# Shot-to-thermal noise crossover in weak inversion: response to changed conditions

## Device, conventions, premises

Model silicon pMOSFET at $T=$ 350 K, carrying $I=$ 100 pA at a source-to-drain voltage $V=$ 40 mV.

- $V=V_{SD}\ge 0$. $I$ is the hole current from source to drain, counted positive.
- $V_T=kT/q$ with $q>0$, and $u=V/V_T$.
- $S$ is the one-sided spectral density of the drain current noise, with drain and source voltages held fixed.
- Premises: long channel in weak inversion; surface potential uniform from source to drain; holes independent of each other; Boltzmann statistics; no recombination or trapping; frequencies far below the inverse transit time. They hold before and after every change below.

## The result

**Current.** Let $Q(x)$ be the hole charge per area, $W$ the width, $L$ the length and $D$ the diffusion coefficient. A uniform surface potential leaves no field along the channel, so

$$I=-WD\,\frac{dQ}{dx}.$$

$I$ is the same at every $x$, hence $Q$ is linear. The hole quasi-Fermi potential is lower by $V$ at the drain, so $Q(L)=Q(0)\,e^{-u}$. Therefore

$$I=I_{sat}\left(1-e^{-u}\right),\qquad I_{sat}=\frac{WDQ(0)}{L}.$$

**Two flows.** Label each hole by the contact that injected it. The diffusion equation is linear, so the labelled populations add:

- source holes that reach the drain carry $I_{sat}$;
- drain holes that reach the source carry $R=I_{sat}e^{-u}$, the reverse flow.

Holes that return to their own contact transfer no net charge.

**Noise.** Injection is Poissonian and the holes are independent, so the two kinds of completed transfer are independent Poisson processes. Their rates are $r_f=I_{sat}/q$ and $r_r=R/q$. The net number transferred in a time $t$ has the cumulant generating function

$$r_f t\,(e^{s}-1)+r_r t\,(e^{-s}-1).$$

Its second derivative at $s=0$ is the variance $(r_f+r_r)t$. The flows subtract in the mean and add in the variance. For white noise of one-sided density $S$, the charge collected in time $t$ has variance $St/2$. Equating this to $q^2(r_f+r_r)t$ gives

$$S=2q\,I_{sat}\left(1+e^{-u}\right).$$

**Same result from local sources.** A slice $dx$ has conductance $\mu WQ/dx$. With $D=\mu kT/q$, its thermal noise corresponds to a local current source of strength $4qDWQ(x)\,\delta(x-x')$. At low frequency the current fluctuation is the same at every $x$. With the densities fixed at both contacts, it is the average of the local sources over the channel:

$$S=\frac{4qDW}{L^2}\int_0^L Q\,dx=\frac{4qDW}{L}\,\frac{Q(0)+Q(L)}{2}=2qI_{sat}(1+e^{-u}).$$

## Tools for prediction

Express the noise as a current, $J=S/2q$. Then

$$I=I_{sat}-R,\qquad J=I_{sat}+R.$$

Three consequences:

1. **Fixed gate and temperature:** $I+J=2I_{sat}$ is constant. What the current gains, the noise current loses.
2. **Noise factor:** 
$$F=\frac{S}{2qI}=\frac{J}{I}=\coth\frac{u}{2}=1+\frac{2}{e^{u}-1}.$$
It depends on $V/T$ alone and falls as $u$ grows.
3. **Split into shot and thermal parts:** with $g_d=\partial I/\partial V=(q/kT)\,I_{sat}e^{-u}$ at fixed gate voltage,
$$S=2qI+4kT\,g_d(V).$$

Limits: at $V=0$ the current vanishes and $S=4kT\,g_d(0)$. For $u\to\infty$, $g_d\to0$ and $S\to2qI$.

Define the crossover by equal parts, $2qI=4kTg_d$. This requires $1-e^{-u}=2e^{-u}$, so

$$V^*=V_T\ln 3,\qquad F(V^*)=2.$$

## Starting point

- $V_T=$ 30.2 mV, $u=$ 1.33, $V^*=$ 33.1 mV. The device sits on the shot side of the crossover.
- Forward flow $I_{sat}=$ 136 pA; reverse flow $R=$ 36.1 pA.
- $J=$ 172 pA, $F=$ 1.72, $S=$ 5.52 × 10⁻²⁹ A²/Hz.

Each change below starts from this state. State what is held fixed before predicting: the answer depends on it.

## Change 1: double the drain bias, gate fixed

**Question.** $V$ goes from 40 mV to 80 mV. Does the noise rise with the current?

**Reasoning.** The gate fixes the forward flow. The larger bias suppresses the reverse flow. The current loses a subtraction and rises; the noise loses an addition and falls. Both changes have the same magnitude in pA, and neither can exceed the initial reverse flow, 36.1 pA. Doubling $u$ squares the Boltzmann factor, from 0.265 to 0.0705, so 73.5 % of the reverse flow disappears.

**Calculation.**

- $I$: 100 pA → 127 pA, up by 26.5 %.
- $J$: 172 pA → 146 pA, down by 15.4 %.
- Common magnitude of the two changes: 26.5 pA.

More current, less noise. The noise factor falls to 1.15.

## Change 2: remove the drain bias, gate fixed

**Question.** $V$ goes to zero and the mean current stops. What happens to the noise?

**Reasoning.** The reverse flow grows until it equals the forward flow. The mean cancels, the variance does not. By the sum rule $I+J=2I_{sat}$, the noise current must gain what the current loses: 100 pA.

**Calculation.** $J=2I_{sat}=$ 272 pA, up by 58.0 %.

**Thermal check.** The zero-bias conductance is $g_d(0)=I_{sat}/V_T=$ 4.51 pA/mV. Then $4kT\,g_d(0)=$ 8.72 × 10⁻²⁹ A²/Hz, which equals $2qJ$. The zero-bias noise is the thermal noise of the channel, and it is also the shot noise of two equal opposing flows.

The plot below shows the noise current $J$ and its two parts, the shot part $I$ and the thermal part $2kTg_d/q$, against $V$ at fixed gate, with $T=$ 350 K and $I_{sat}=$ 136 pA. At $V=0$ the noise is all thermal; the two parts cross at $V^*=$ 33.1 mV, and at large bias $J$ approaches $I$. The total falls throughout while the current rises by the same amount.

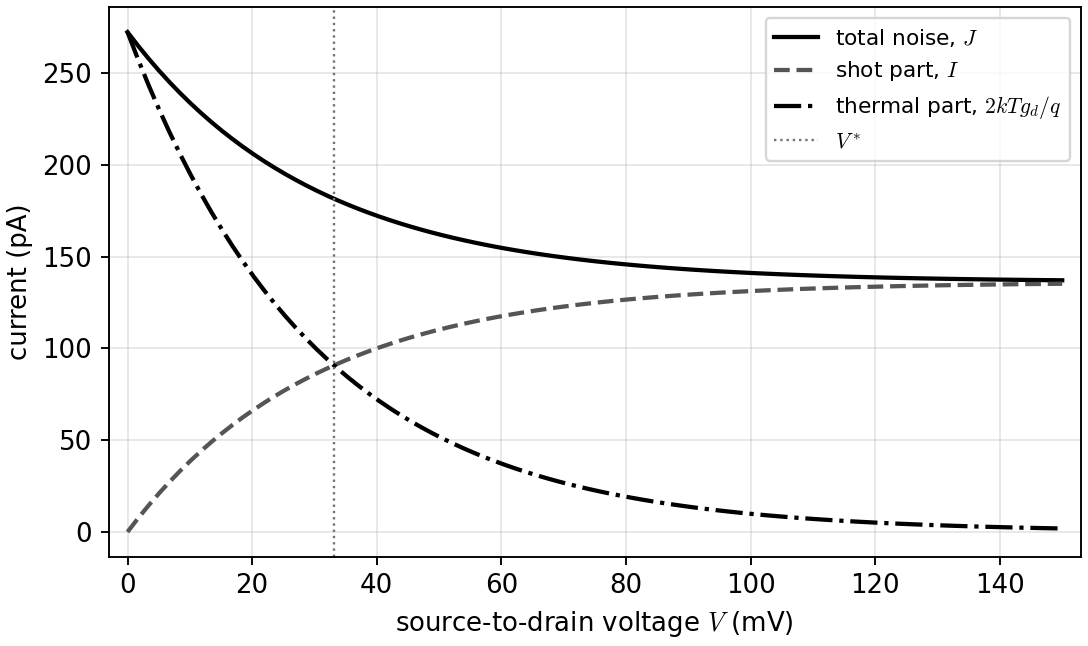

## Change 3: double the drain bias, current fixed

**Question.** $V$ again goes from 40 mV to 80 mV, but the gate is readjusted to keep $I=$ 100 pA. Is the noise reduction larger or smaller than in Change 1?

**Reasoning.** Take the change in two steps.

1. Raise $V$ at fixed gate: the noise falls as in Change 1, and the current rises.
2. Reduce the gate drive to bring the current back. This scales $I_{sat}$, and with it both $I$ and $J$, by the same factor below one.

The second step lowers the noise further. The reduction is larger than in Change 1. A floor remains: since $F>1$, $J$ stays above 100 pA.

**Calculation.**

$$J=I\coth\frac{u}{2}$$

gives 115 pA, down by 33.2 %, against 15.4 % at fixed gate. The forward flow needed is now 108 pA instead of 136 pA.

## Change 4: cool the device, current and drain bias fixed

**Question.** $T$ goes from 350 K to 300 K. The gate is readjusted to keep $I$. Does the noise scale with $T$?

**Reasoning.** Cooling raises $u=qV/kT$, so $F$ falls, and $J=FI$ falls with it. For the size, differentiate at fixed $I$ and $V$:

$$\frac{d\ln J}{d\ln T}=\frac{u}{\sinh u}.$$

For $u>0$ this exponent lies between 0 and 1, because $\sinh u>u$. It tends to 1 for $u\to0$ (thermal noise, proportional to $T$) and to 0 for $u\to\infty$ (shot noise, independent of $T$). So the fractional fall of the noise is smaller than that of the temperature, which is 14.3 %.

At the starting point the exponent is 0.758. A power law with this exponent predicts a fall of 11.0 %. The ratio

$$\frac{\sinh u}{u}=1+\frac{u^2}{6}+\dots$$

has positive coefficients throughout, so the exponent decreases as $u$ grows during cooling. The power law therefore overstates the fall.

**Calculation.**

- $u$: 1.33 → 1.55.
- $F$: 1.72 → 1.54.
- $J$: 172 pA → 154 pA, down by 10.6 %.
- $V^*$: 33.1 mV → 28.4 mV, in proportion to $T$.

The unchanged drain bias now lies further above the crossover.

**What fixed current contributes.** $V$ and $T$ determine the ratio $J/I$. They do not determine $I_{sat}$. Holding $I$ supplies the missing scale; with the gate voltage held instead, the temperature dependence of $I_{sat}$ would be needed as a further input.

## Change 5: raise the gate drive, drain bias and temperature fixed

**Question.** The source-to-gate voltage $V_{SG}$ rises by 20 mV. Does the device move towards shot noise or towards thermal noise?

**Reasoning.** Towards neither. The gate multiplies the hole density at both ends of the channel by the same factor. Forward and reverse flows grow together, so $F$ and $V^*$ stay put. $I$ and $S$ rise by that common factor.

For its size, take $I_{sat}\propto\exp(V_{SG}/nV_T)$ with an assumed constant slope factor $n=$ 1.4. The factor is

$$r=\exp\frac{\Delta V_{SG}}{nV_T}.$$

**Calculation.**

- $r=$ 1.61.
- $I$: 100 pA → 161 pA.
- $J$: 172 pA → 277 pA.
- $F$ remains 1.72.

The relative noise density is $S/I^2=2qF/I$. At unchanged $F$ it scales as $1/I$, so it falls by 37.7 % although $S$ rises. The numerical factor belongs to the model with its assumed $n$; the constancy of $F$ does not depend on $n$.

## Change 6: double the channel length, all voltages fixed

**Question.** $L$ doubles, with $W$, $D$ and $Q(0)$ unchanged. Does a longer channel suppress the shot noise factor?

**Reasoning.** The density difference between the contacts is the same, but it is spread over twice the length. Both labelled flows halve. Their ratio $R/I_{sat}=e^{-u}$ contains no length, so $F$ is unchanged. $S$ halves, while $S/I^2$ doubles because $I^2$ drops by a factor of four.

**Calculation.**

- $I$: 100 pA → 50 pA.
- $J$: 172 pA → 86.1 pA.
- $S$: 5.52 × 10⁻²⁹ A²/Hz → 2.76 × 10⁻²⁹ A²/Hz.

**Follow-up.** Now readjust the gate until $I$ is back at 100 pA. Then $S=2qI\coth(qV/2kT)$ is back at its starting value too. At given $I$, $V$ and $T$, the noise carries no information on $L$, $W$, $D$ or $Q(0)$ separately.

## Change 7: tighten the tolerance on shot noise

**Question.** The excess over shot noise, $\varepsilon=F-1$, may be at most 0.1. The limit is then tightened to 0.01. How much more drain bias is needed at 350 K?

**Reasoning.** The excess is $2/(e^u-1)$. Once $e^u$ is large against 1, it falls as $2e^{-u}$, and a tenfold reduction costs $V_T\ln10=$ 69.4 mV. To see whether this is an upper or a lower estimate, solve for the bias:

$$V=V_T\ln\left(1+\frac{2}{\varepsilon}\right).$$

For $\varepsilon_2=\varepsilon_1/10$ the increment is

$$\Delta V=V_T\ln10+V_T\ln\frac{2+\varepsilon_2}{2+\varepsilon_1}.$$

The last term is negative. The estimate $V_T\ln10$ is an upper bound.

**Calculation.**

- Excess 0.1: $V=$ 91.8 mV.
- Excess 0.01: $V=$ 160 mV.
- Increment: 68.1 mV.

These biases hold at any current within the premises, since $F$ does not contain $I$. Both scale in proportion to $T$.

## Summary of responses

| Change | Held fixed | $I$ (pA) | $J=S/2q$ (pA) | $F$ |
|---|---|---|---|---|
| none | – | 100 | 172 | 1.72 |
| 1: $V$ doubled | gate, $T$ | 127 | 146 | 1.15 |
| 2: $V\to0$ | gate, $T$ | 0 | 272 | diverges |
| 3: $V$ doubled | $I$, $T$ | 100 | 115 | 1.15 |
| 4: cooled to 300 K | $I$, $V$ | 100 | 154 | 1.54 |
| 5: gate drive raised | $V$, $T$ | 161 | 277 | 1.72 |
| 6: $L$ doubled | voltages, $T$ | 50 | 86.1 | 1.72 |

Order of reasoning for further changes that leave $V/T$ unaltered or hold either the forward flow or the net current:

1. Does it alter $V/T$? If not, $F$ stays and the noise follows the current.
2. If it does, is the forward flow held, or the net current? With the forward flow held at fixed $T$, use $I+J=2I_{sat}$. With the net current held, use $J=I\coth(u/2)$.